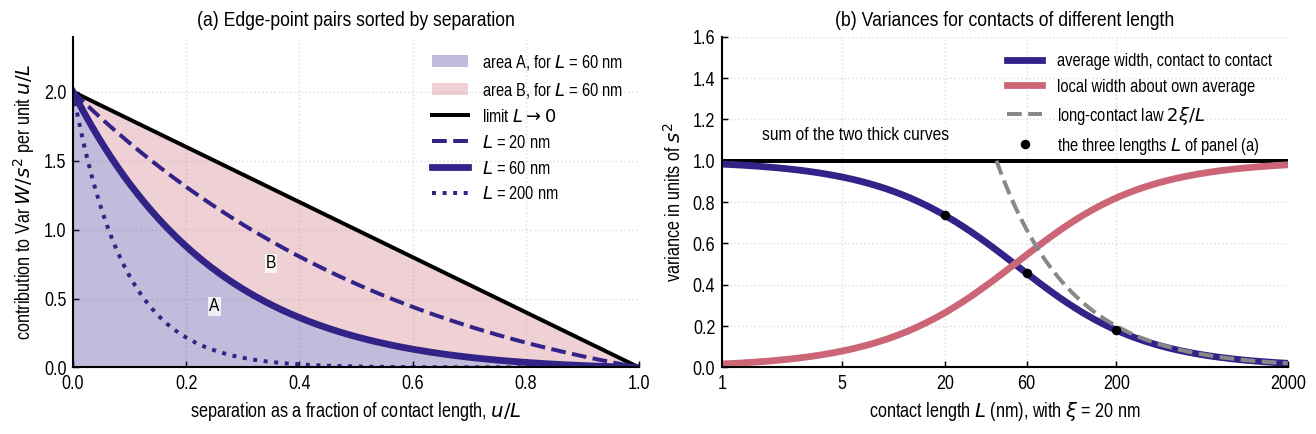

**Problem.** A contact strip has one straight edge and one rough edge. The rough edge has rms displacement $s$ and a model covariance $s^2e^{-u/\xi}$ at separation $u$, with $\xi=20$ nm. Roughness is measured in many images of length $L$, each about its own average width $W$. How long must the images be for the rms result to reach $0.9\,s$?

**Step 1: count the pairs.** The black line in (a) weights each separation by the number of places where such a pair fits into $L$. Its triangle has area $\tfrac12\times1\times2=1$. A perfectly rigid edge would therefore put all of $s^2$ into $\operatorname{Var}W$.

**Step 2: let the edge forget.** At any abscissa, the thick curve's height divided by the black line's is the correlation $e^{-u/\xi}$. Try $u/L=0.2$, where $u=12$ nm: the ratio should be $e^{-0.6}\approx0.55$.

**Step 3: split the variance.** Area A is $\operatorname{Var}W/s^2$. With heights read every 0.2, the trapezoidal rule gives

$$A\approx0.2\,(1.0+0.9+0.35+0.15+0.05)=0.49.$$

The chords lie above a convex curve, so this is slightly high; the dot at 60 nm in (b) gives the exact area. Area B is what remains: the mean-square roughness about each image's own average. Its root is just under three quarters of $s$, so 60 nm is too short.

**Step 4: vary the length.** In (b), A and B become the blue and salmon curves. Their crossing marks the image length at which half the edge variance is lost to the subtracted average. The target is stricter: $0.9^2=0.81$. Follow the salmon curve up to that height, and the abscissa lies just short of the 200 nm tick.

**Step 5: check with the long-contact law.** Setting $2\xi/L=0.19$ gives $L=40/0.19\approx210$ nm. The grey curve runs above the blue one because it ignores the neighbours missing at the two ends, so it asks for a somewhat longer image than necessary.

**Answer.** $L\approx190$ nm, between nine and ten correlation lengths.